Mass bowing induced by gap bowing in Hg1−xCdxTe on the normal-gap side

The band gap of an alloy can depart from a straight line between its end points. In k·p theory the electron effective mass depends on the gap, so this departure is passed on to the mass. The derivation below finds how much mass bowing the gap bowing produces, and separates it from a second curvature that is present even when the gap is linear in composition.

1. Premises and conventions

(a) The alloy is treated as a zinc-blende virtual crystal with composition x between 0 and 1, so that states carry a wave vector k.

(b) Eg is the signed energy of the s-like Γ6 edge minus that of the p-like Γ8 edge. The normal-gap side means Eg > 0. The split-off edge Γ7 lies an energy Δ > 0 below Γ8. Energies are counted from the Γ8 edge.

(c) The gap follows

Eg(x) = L(x) − b x(1−x), with L(x) = (1−x) E0 + x E1 and b > 0. (1)

Here E0 and E1 are the signed gaps at x = 0 and x = 1, and b is the gap bowing parameter.

(d) The momentum coupling P between the s-like and p-like states is real by choice of phases. It enters as the energy EP = 2m0P²/ħ² > 0, where m0 is the free-electron mass. More remote bands change the free-electron term of the conduction band from 1 to G = 1 + 2F.

(e) EP, Δ and F do not depend on x. Terms linear in k within the valence bands, and k-dependent spin-orbit coupling, are left out.

2. The band-edge mass

Cubic symmetry makes the k² coefficient of the Γ6 band the same in all directions, so k may be taken along z. The state S↑ then couples to Z↑ with strength Pk. Spin-orbit coupling mixes Z↑ with (X+iY)↓/√2, which has the same total angular momentum along z. In the basis S↑, Z↑, (X+iY)↓/√2, with a suitable choice of phases, the Hamiltonian is

row 1: Eg + Għ²k²/(2m0), Pk, 0
row 2: Pk, −Δ/3, √2Δ/3
row 3: 0, √2Δ/3, −2Δ/3. (2)

The states of opposite angular momentum give an identical block by time reversal. Valence-band terms of order k² are omitted from (2) because they alter the conduction energy only from order k⁴ onward.

At k = 0 the lower 2 × 2 block has two eigenvectors:

energy 0: (√2, 1)/√3
energy −Δ: (1, −√2)/√3.

The first belongs to Γ8 and contains Z↑ with weight 2/3. The second belongs to Γ7 and contains Z↑ with weight 1/3. Second-order perturbation theory therefore gives, to order k²,

E(k) = Eg + Għ²k²/(2m0) + (2/3)P²k²/Eg + (1/3)P²k²/(Eg+Δ).

The effective mass m* is defined by E(k) = Eg + ħ²k²/(2m*). Replacing P² by ħ²EP/(2m0) and comparing coefficients yields

m0/m* = G + (EP/3)[2/Eg + 1/(Eg+Δ)]
= 1 + 2F + EP(Eg + 2Δ/3)/[Eg(Eg+Δ)]. (3)

3. The limit of large EP

Define the energy

f(E) = E(E+Δ)/(E + 2Δ/3). (4)

Equation (3) then reads m0/m* = G + EP/f(Eg), or

m*/m0 = f(Eg)/[EP + G f(Eg)]. (5)

When EP is much larger than |G| f(Eg), the second term in the denominator drops out:

m*/m0 ≈ f(Eg)/EP. (6)

The size of f relative to the gap depends on the spin-orbit splitting. Dividing out the fraction in (4) gives

f(E) = E + Δ/3 − (2Δ²/9)/(E + 2Δ/3). (7)

Two limits follow from (4):

Eg much larger than Δ: m*/m0 ≈ Eg/EP
Eg much smaller than Δ: m*/m0 ≈ 3Eg/(2EP).

The factor 3/2 arises because 1/(Eg+Δ) becomes small compared with 2/Eg, which leaves the Γ8 coupling of weight 2/3. The second limit is the one that applies close to the gap closing.

4. What gap bowing does to the mass

To isolate the effect of b, compare two alloys at the same x. One has the gap Eg(x) of (1). The other is a reference alloy with the same E0, E1, EP, Δ and F but with b = 0, so its gap is L(x). For 0 < x < 1 and b > 0, L exceeds Eg, and both are positive on the normal-gap side.

Subtracting (7) at the two gaps gives

f(L) − f(Eg) = K (L − Eg),
K = 1 + (2Δ²/9)/[(L + 2Δ/3)(Eg + 2Δ/3)]. (8)

The product in the denominator exceeds 4Δ²/9 because both gaps are positive. The fraction is therefore between 0 and 1/2, so

1 < K < 3/2. (9)

Write δ for the reference value of m*/m0 minus the value with bowing. From (5), after bringing the two fractions to a common denominator,

δ = EP K b x(1−x)/{[EP + G f(L)][EP + G f(Eg)]}. (10)

For EP much larger than |G| f(L) and |G| f(Eg) this becomes

δ ≈ K b x(1−x)/EP. (11)

This is the mass bowing induced by gap bowing. A gap bowing parameter b contributes a mass bowing parameter of K b m0/EP, which lies between b m0/EP and 3b m0/(2EP). The upper end is approached when both gaps are much smaller than Δ, the lower end when they are much larger. The contribution lowers the mass.

5. The total curvature of the mass

Equation (11) compares two alloys at one composition. The shape of the mass curve of a single alloy also depends on the curvature of f. Define the local mass bowing as B = (1/2) d²(m*/m0)/dx². For a quadratic of the form p + qx − Bx(1−x), this definition returns the coefficient B. Positive B means that the curve bends below its chord.

From (1), d²Eg/dx² = 2b. From (7), the first two derivatives of f are

f′(E) = 1 + (2Δ²/9)/(E + 2Δ/3)²
f″(E) = −(4Δ²/9)/(E + 2Δ/3)³.

Applying the chain rule to (6) gives

EP B = b f′(Eg) − (2Δ²/9)(dEg/dx)²/(Eg + 2Δ/3)³. (12)

The first term is the local form of the gap-bowing contribution. The second is negative and remains when b = 0. It comes from the slope of the gap combined with the concave function f.

As Eg approaches zero from the normal side, with slope s = dEg/dx, (12) becomes

EP B = (3/2)[b − s²/(2Δ)]. (13)

Near the gap closing, the mass curve thus bends below its chord if s² < 2bΔ and above it if s² > 2bΔ. A positive gap bowing does not by itself fix the sign of the total mass bowing.

6. Neither the mass nor its inverse is linear in x

This can be shown from (3) without taking EP large. Suppose m*/m0 equalled a polynomial M(x) of degree at most one on some interval of x. Clearing denominators in (5) would give

Eg(Eg+Δ)(1 − G M) = EP M (Eg + 2Δ/3).

Both sides are polynomials, so agreement on an interval means agreement for all x. Since b ≠ 0, Eg is quadratic and Eg(Eg+Δ) has degree four with leading coefficient b². The left side has degree at least four unless 1 − GM vanishes identically, while the right side has degree at most three. If 1 − GM did vanish identically, M would be a nonzero constant and the right side would not vanish. Both cases are contradictions.

Suppose instead that m0/m* equalled a polynomial N(x) of degree at most one. Then

EP(Eg + 2Δ/3) = (N − G) Eg(Eg+Δ).

The left side has degree two. The right side is either zero or of degree at least four, which is again a contradiction. Hence neither m* nor 1/m* interpolates linearly when b ≠ 0. The consistent procedure within these premises is to interpolate the gap with (1) and then evaluate the mass with (3).

7. Numerical illustration

Consider a model alloy of the Hg1−xCdxTe kind. All its parameters are assumed: E0 = −0.3 eV, E1 = 1.6 eV, b = 0.15 eV, Δ = 1.0 eV, EP = 19 eV and F = −0.1. The results belong to this model. The chosen composition is x = 0.3.

Gap. The linear part is L = 0.270 eV. Bowing lowers it by b x(1−x) = 0.0315 eV to Eg = 0.238 eV, so the alloy is on the normal-gap side.

Mass. Equation (4) gives f(Eg) = 0.326 eV, and (5) gives m* = 0.0169 m0. The reference alloy with b = 0 has m* = 0.0190 m0.

Effect of gap bowing. The difference is δ = 0.00203. Equation (8) gives K = 1.26, and the large-EP result (11) gives δ ≈ 0.00209, which is 2.9 percent above the value from (10). The two limiting coefficients, K = 1 and K = 3/2, would give 0.00166 and 0.00249.

Total curvature. In (12) the gap-bowing term is 0.191 eV and the magnitude of the slope term is 1.01 eV. The slope term is the larger, so B is negative here.

The slope term falls steeply with composition and drops below the more slowly varying gap-bowing term on the Cd-rich side, where B changes from negative to positive. The curves show the magnitudes of the two terms in (12) against x, with E0 = −0.3 eV, E1 = 1.6 eV, b = 0.15 eV and Δ = 1.0 eV held fixed.

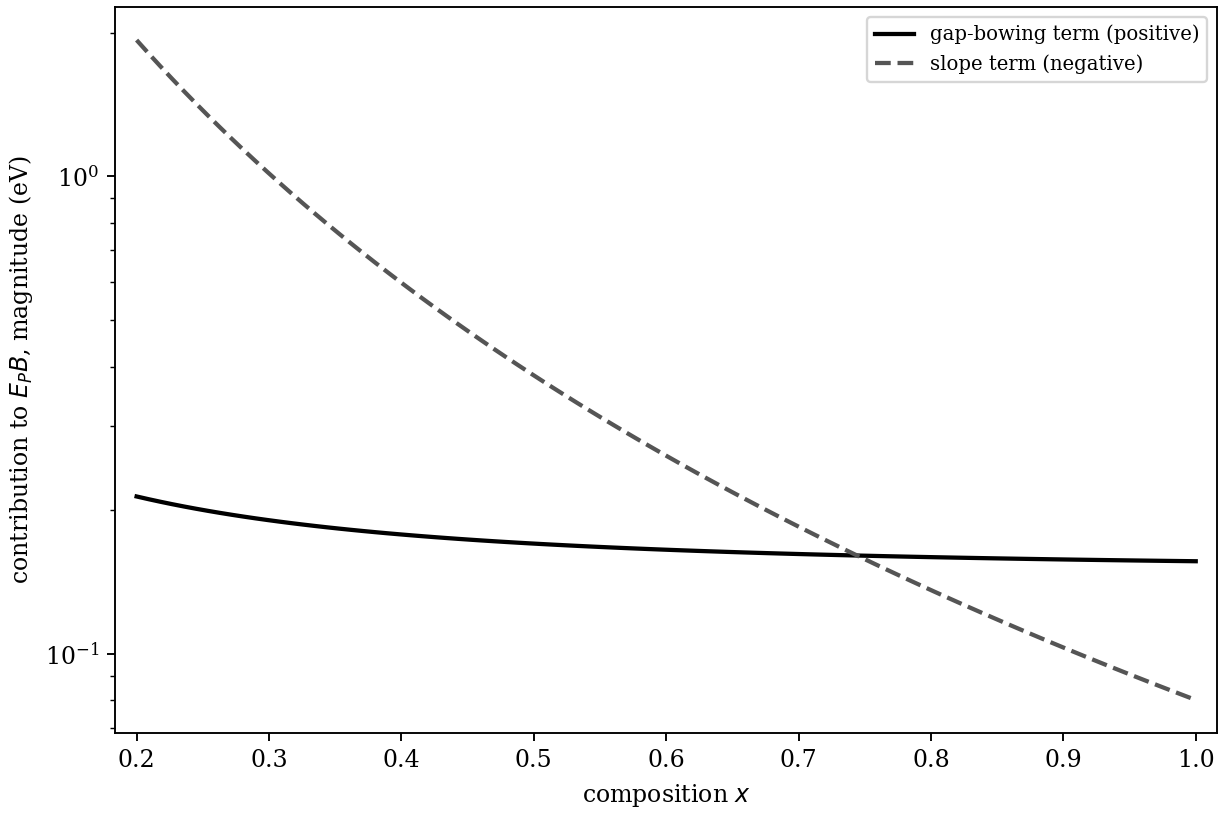

Interpolation. Take end points at x = 0.2 and x = 0.4, with the chosen composition halfway between them. Equation (5) gives end-point masses of 0.00429 m0 and 0.0285 m0. The estimates at the midpoint are:

from (1) and (5): 0.0169 m0
linear interpolation of m*: 0.0164 m0
linear interpolation of 1/m*: 0.00746 m0.

Both linear interpolations underestimate the model's mass at this composition, and interpolating 1/m* gives the larger error. Gap bowing lowers the mass by δ relative to the reference alloy, yet the mass still lies above its chord because the slope term outweighs the gap-bowing term.